Question: Does bulk recombination weaken the ripple instability of an n-Si front in HF?

I am modelling an n-type silicon slab that dissolves in dilute HF. Holes are injected uniformly at the back, diffuse through the slab and are captured slowly at the etched front. For a front moving at speed v, with hole diffusivity D and surface transfer velocity s, I find that a ripple of wavenumber k grows at the rate

σ₀ = v k / (1 + D k/s).

This is linear in k at long wavelength and saturates at v s/D. My derivation takes the slab to be thick and free of recombination. Where does the second assumption enter, and what changes if I drop it?

My model parameters are all assumed: D = 10 cm²/s, s = 10⁴ cm/s and a hole diffusion length L = 300 µm. The slab is H = 1 mm thick, and I care about ripple wavelengths from 10 to 1000 µm.

Answer:

At equal front speed, recombination strengthens the instability. In your model the growth rate rises by 0.018 % at 10 µm and by 14.1 % at 1000 µm. At equal hole supply the front itself slows down, and that effect has the opposite sign.

1. Where the assumption enters

Without recombination, the quasi-static hole density p obeys ∇²p = 0. This does two things. It makes the flat-front profile a straight line, and it makes a ripple disturbance decay into the silicon as exp(−kζ), where ζ is the distance from the mean front. With a hole lifetime τ the equation becomes

∇²p = p/L², L = √(Dτ).

Now the flat profile is curved and the disturbance decays faster. Both changes affect σ.

The other premises stay as they were:
- The slab is neutral and field-free, with the thin depletion layer absorbed into s.
- The equilibrium hole density is neglected.
- D, τ and s are constants.
- The injected flux at the back is fixed.
- Each captured hole removes a fixed silicon volume Ω.

At the front, the hole flux D ∂p/∂n equals s p, with the normal n pointing into the silicon. With ℓ = D/s this reads ℓ ∂p/∂n = p. Your parameters give ℓ = 10 µm.

2. The growth rate with recombination

Let G be the density gradient at the flat front, so v = ΩDG. The flat profile is

p₀(ζ) = ℓG cosh(ζ/L) + LG sinh(ζ/L).

At the front its value is ℓG, its slope is G and its second derivative is ℓG/L².

Now displace the front to ζ = ε cos kx, where positive ε cos kx means deeper into the silicon. To first order in ε,

p = p₀(ζ) + εA cos kx · cosh[q(H−ζ)]/cosh(qH), q = √(k² + 1/L²).

This solves the bulk equation and leaves the flux at the back unchanged. The slope of the added term at ζ = 0 is −κA, in units of ε cos kx, with κ = q tanh(qH).

Evaluated on the displaced front, and in the same units:
- the density changes by G + A;
- the normal gradient changes by ℓG/L² − κA.

The tilt of the surface enters at second order. The boundary law therefore requires

ℓ(ℓG/L² − κA) = G + A,

so that

A = −G(1 − ℓ²/L²)/(1 + ℓκ).

The ripple grows at dε/dt = ΩD(ℓG/L² − κA)ε. Inserting A gives

σ = v (κ + ℓ/L²)/(1 + ℓκ).

For a thick slab tanh(qH) → 1 and κ → q:

σ = v (q + ℓ/L²)/(1 + ℓq).

Letting L → ∞ returns your σ₀.

3. An independent check at k = 0

A uniform displacement merely shortens the slab. Solving the flat problem for a fixed injected flux, the fraction of holes that reaches the front is

f = 1/[cosh(H/L) + (ℓ/L) sinh(H/L)].

Since v is proportional to f, advancing the front by a small distance changes v at the relative rate

−d(ln f)/dH = [tanh(H/L)/L + ℓ/L²]/[1 + (ℓ/L) tanh(H/L)].

This equals σ/v at k = 0, before the thick-slab limit is taken. In that limit it becomes 1/L. So σ tends to v/L at long wavelength, where σ₀ tends to zero.

4. Sign and size of the correction

Subtracting the two thick-slab results gives

(σ − σ₀)/v = [q − k + (ℓ/L²)(1 + ℓk)] / [(1 + ℓq)(1 + ℓk)].

Because q > k, every term is positive. The part q − k comes from the faster decay of the disturbance into the silicon, and the rest comes from the curvature of the flat profile at the front.

Expanding to first order in 1/L² at fixed k and ℓ, with u = kℓ,

σ/σ₀ − 1 ≈ [u + 1/(2(1 + u))]/(kL)².

The bracket has slope 1 − 1/[2(1 + u)²] > 0. Slower hole transfer, meaning larger ℓ, therefore raises the relative correction at given k and L. As k → ∞ the full σ still tends to v s/D, so recombination leaves your saturation value unchanged.

5. Numbers for your slab

The ratio σ₀/v is the growth of ln ε per unit etched depth. The next two entries are the relative excess σ/σ₀ − 1, from the full thick-slab formula and from the first-order one.

λ = 10 µm: σ₀/v = 86.3 per mm; full 0.0179 %; first order 0.0179 %
λ = 100 µm: σ₀/v = 38.6 per mm; full 0.263 %; first order 0.263 %
λ = 1000 µm: σ₀/v = 5.91 per mm; full 14.1 %; first order 15.0 %

The thick-slab step holds for all three wavelengths: 1 − tanh(kH) is largest at 1000 µm, where it is 7.0 × 10⁻⁶, and 1 − tanh(qH) is smaller still.

You can also turn the result into a wavelength limit. Write X = kL, r = ℓ/L and Q = √(X² + 1). Then

d ln(σ/σ₀)/dX = (X/Q)(1 − r²)/[(Q + r)(1 + rQ)] − 1/[X(1 + rX)].

Here r = 0.0333, so r < 1. The first term is then smaller than X/[Q²(1 + rX)], which is smaller than the second term because X² < Q². The excess thus falls steadily as k rises. It equals 0.1 at λ = 829 µm, and your formula is closer than that at every shorter wavelength.

The relative excess σ/σ₀ − 1 at equal front speed is plotted against ripple wavelength for a thick slab, with D = 10 cm²/s, s = 10⁴ cm/s and L = 300 µm held fixed. It rises steadily with wavelength and reaches the 10 % line only near the long end of your range, at 829 µm.

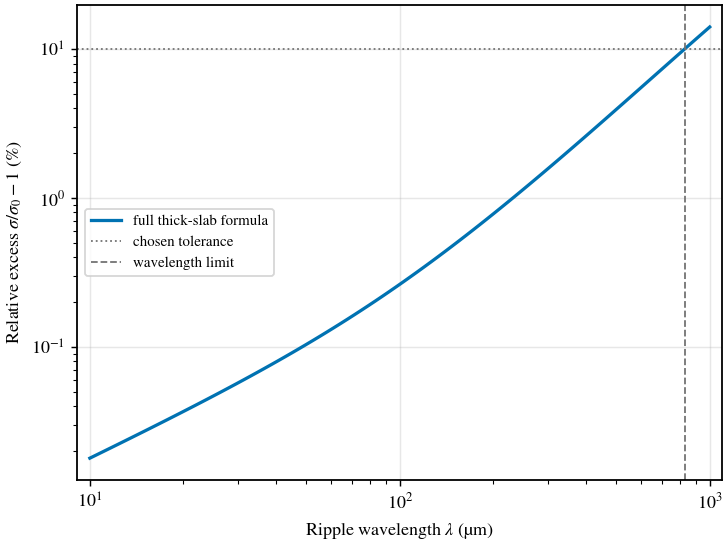

6. What to hold fixed when comparing

The table compares fronts moving at the same v, or equivalently ripples after the same small etched depth. If you hold the injected flux fixed instead, recombination also reduces v by the factor f, which is 0.0690 for your slab. The growth rate in time is then multiplied by f σ/σ₀, with σ/σ₀ taken at equal v. At 1000 µm this product is 0.0787, and it is smaller at the shorter wavelengths.

So for your model, keep σ₀ with the actual front speed at the short end of your range, and use the formula with q at the long end. If you calculate v from the back-side supply, include f at every wavelength.